Inferring the law of random couplings in Dyson's chain from one mode count and one decay rate

QUESTION

I have a harmonic chain with masses m_j and springs K_j, free at both ends:

m_j ω² u_j = K_(j−1)(u_j − u_(j−1)) − K_j(u_(j+1) − u_j).

The couplings are the ratios λ_(2j−1) = K_j/m_j and λ_(2j) = K_j/m_(j+1). In this model system they are assumed independent, all with the gamma density

g(λ) = λ^(p−1) exp(−λ/θ) / (Γ(p) θ^p), p > 0, θ > 0.

I don't know the shape p or the scale θ. What I have comes from transfer calculations on long chains:

• N(ω), the fraction of all modes with angular frequency below ω.
• κ(ω), the exponential growth rate per atom of the mass-weighted amplitude √m_j |u_j|, when the recursion is started at one end.

At ω₁ = 0.1 ps⁻¹:
N₁ = 0.00817 ± 0.00004
κ₁ = 0.0675 ± 0.0004

At ω₂ = 0.02 ps⁻¹:
N₂ = 0.00452 ± 0.00003

The numbers are made up for this exercise and rounded as data would be. The ± values are standard deviations, the three errors are independent, and the frequencies are set without error. Can I get p and the mean coupling λ̄ = pθ from the first pair, and do they agree with N₂? How do the errors carry through?

ANSWER

Yes. At low frequency the ratio κ/N is a logarithm that contains the scale, and a second combination of the same two data gives the shape. The derivation has four steps.

1. Node counting and the Thouless relation

Use b_(2j−1) = √m_j u_j and b_(2j) = √K_j (u_(j+1) − u_j)/ω. Up to signs that can be absorbed in the b's, the equations of motion become

ω b_k = √λ_k b_(k+1) + √λ_(k−1) b_(k−1).

This is the eigenvalue problem of a symmetric tridiagonal matrix A with zero diagonal and off-diagonal elements √λ_k. For n atoms it has 2n − 1 eigenvalues: zero, and the pairs ±w for the n − 1 nonzero mode frequencies w.

The ratio R_k = √λ_k b_(k+1)/b_k obeys the Dyson–Schmidt recursion

R_k = ω − λ_(k−1)/R_(k−1), R_1 = ω.

R_k is also the ratio of successive leading minors of ω − A. By Sylvester's law of inertia, the number of negative R's is therefore the number of eigenvalues of A above ω. In the limit of a long chain,

Prob(R < 0) = (1 − N)/2.

The product of the R's is det(ω − A). Two links make one atom, so its logarithm gives the Thouless relation

κ = 2⟨ln|R|⟩ − ⟨ln λ⟩ = ∫ ln|ω² − w²| dN(w) − ⟨ln λ⟩.

For the gamma density, ⟨ln λ⟩ = ψ(p) + ln θ, where ψ is the digamma function.

2. The stationary distribution

Go to imaginary frequency, ω = is with s > 0, and write R = is(1 + ξ). Then

ξ_k = λ_(k−1) / [s²(1 + ξ_(k−1))],

and ξ stays positive after the first step. With a = s²/θ, a stationary density f must satisfy the linear functional equation

f(ξ) = ∫₀^∞ dx f(x) [a(1 + x)]^p ξ^(p−1) exp[−aξ(1 + x)] / Γ(p).

Try f(x) ∝ x^(p−1) (1 + x)^(−p) exp(−ax). The factors (1 + x)^p cancel, and what remains is a gamma integral that equals Γ(p) [a(1 + ξ)]^(−p). The right side becomes ξ^(p−1) (1 + ξ)^(−p) exp(−aξ) with the same prefactor, so f is stationary. It is the unique stationary density, because the transition density is positive everywhere on ξ > 0.

Now define

F = ∫ ln(s² + w²) dN(w) − ⟨ln λ⟩ = 2⟨ln(1 + ξ)⟩ + ln a − ψ(p).

Averaging the logarithm of the recursion gives ⟨ln ξ⟩ + ⟨ln(1 + ξ)⟩ = ψ(p) − ln a. Hence

F = ⟨ln(1 + 1/ξ)⟩ = −∂ ln Z(q,a)/∂q at q = p,
Z(q,a) = ∫₀^∞ ξ^(q−1) (1 + ξ)^(−q) exp(−aξ) dξ.

3. Back to real frequency

F is analytic in s² away from the negative axis. Let s² approach −ω² from below. Each mode with w < ω then contributes −iπ to the logarithm, so

F → κ − iπN.

One function therefore holds both observables.

For small a, split Z into two pieces. The first is

∫₀^∞ [ξ^(q−1)(1 + ξ)^(−q) − 1/(1 + ξ)] dξ = −ψ(q) − γ_E,

where γ_E is Euler's constant; the substitution t = ξ/(1 + ξ) turns it into a standard integral for ψ. The second is ∫₀^∞ exp(−aξ)/(1 + ξ) dξ, which tends to −ln a − γ_E. Together,

Z → −ln a − ψ(q) − 2γ_E.

On the real-frequency side ln a = ln(ω²/θ) − iπ. Define

ℓ = ln(θ/ω²) − ψ(p) − 2γ_E.

Then Z → ℓ + iπ and −∂Z/∂q → ψ′(p), so F → ψ′(p)/(ℓ + iπ). Its real and imaginary parts are

κ = ψ′(p) ℓ/(ℓ² + π²),
N = ψ′(p)/(ℓ² + π²).

As ω → 0, N vanishes as ψ′(p)/ln²(ω²), which is the Dyson singularity. The premises are independent gamma couplings, a long chain and ω² ≪ θ.

4. Inversion

Divide the two results, then eliminate ℓ:

ℓ = κ/N,
C ≡ ψ′(p) = π²N + κ²/N.

Since ψ′(p) = Σ 1/(p + k)², summed over k = 0, 1, 2, …, falls steadily with p, C fixes one value of p. The scale follows from

θ = ω² exp[ℓ + ψ(p) + 2γ_E].

Your first pair gives ℓ = 8.26 and C = 0.638, hence p = 2.017 and θ = 190 ps⁻².

The low-frequency premise can be checked at these values, where ω₁²/θ = 5.3 × 10⁻⁵. I evaluated Z and ∂Z/∂q without the small-a step, along the ray ξ = r exp(3πi/4), on which the integrals converge for a = (ω₁²/θ) exp(−iπ). They give N = 0.008172 and κ = 0.06756. Both differ from your data by less than the quoted standard deviations.

How the errors carry through

Differentiate the inversion formulas:

∂ℓ/∂N = −ℓ/N, ∂ℓ/∂κ = 1/N,
∂C/∂N = π² − ℓ², ∂C/∂κ = 2ℓ.

Because C = ψ′(p), a change δC shifts the shape by δp = δC/ψ″(p). Therefore

∂p/∂N = (π² − ℓ²)/ψ″(p),
∂p/∂κ = 2ℓ/ψ″(p).

For the mean coupling, ln λ̄ = ln p + ln ω² + ℓ + ψ(p) + 2γ_E. The data enter through ℓ and again through p:

∂ln λ̄/∂N = −ℓ/N + [ψ′(p) + 1/p] ∂p/∂N,
∂ln λ̄/∂κ = 1/N + [ψ′(p) + 1/p] ∂p/∂κ.

Multiply each derivative by the standard deviation of its datum:

Contribution to p: 0.0059 from N₁, −0.017 from κ₁.
Contribution to ln λ̄: −0.034 from N₁, 0.030 from κ₁.

The contributions from independent data add in quadrature:

p = 2.02 ± 0.02
λ̄ = 382 ± 17 ps⁻²

The larger part of the error in p comes from κ₁. The two inferred parameters share the same data, so their errors are correlated. The correlation coefficient of p and ln λ̄ is

[(∂p/∂N)(∂ln λ̄/∂N) σ_N² + (∂p/∂κ)(∂ln λ̄/∂κ) σ_κ²] / (σ_p σ_ln λ̄) = −0.88.

It is negative: an error that raises p tends to lower λ̄. Any further quantity computed from both should be propagated from N₁ and κ₁ directly, as in the next step.

Does N₂ agree?

Changing the frequency shifts ℓ by a known amount and leaves C alone:

ℓ₂ = ℓ + 2 ln(ω₁/ω₂) = 11.5,
N₂ = C/(ℓ₂² + π²).

For the error of this prediction,

δN₂/N₂ = δC/C − 2ℓ₂ δℓ/(ℓ₂² + π²),

with δC and δℓ expressed through the errors of N₁ and κ₁ by the derivatives above. The prediction is

N₂ = 0.00451 ± 1.7 × 10⁻⁵,

against your 0.00452 ± 0.00003. The difference is smaller than the combined standard deviation, so the third value is consistent with the inferred parameters.

Do the three data point to the same pair of p and λ̄? Each curve shows the mean coupling that one datum, held at its quoted central value, requires for a given p in the low-frequency formulas, with ω₁ = 0.1 ps⁻¹ and ω₂ = 0.02 ps⁻¹. The curves for N₁ and κ₁ cross at p = 2.02 and λ̄ = 382 ps⁻², and the curve for N₂ passes close to that crossing.

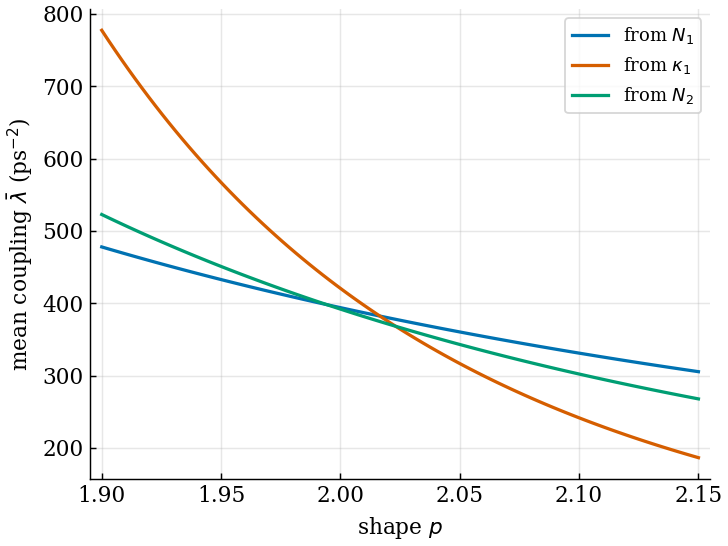

Would a lower frequency help?

Suppose N and κ have independent errors of the same relative size r. Then

σ_ℓ = √2 ℓ r,
σ_C/C = r √[(ℓ² − π²)² + 4ℓ⁴]/(ℓ² + π²).

As ω → 0, ℓ grows without bound. The relative error of C tends to √5 r, so the error of p levels off. The error of ln λ̄ contains σ_ℓ and grows with ℓ. At fixed relative precision, going lower thus costs accuracy in the mean coupling. The frequency should be low enough for the small-a step to hold within the data errors, and no lower than that if λ̄ is the target.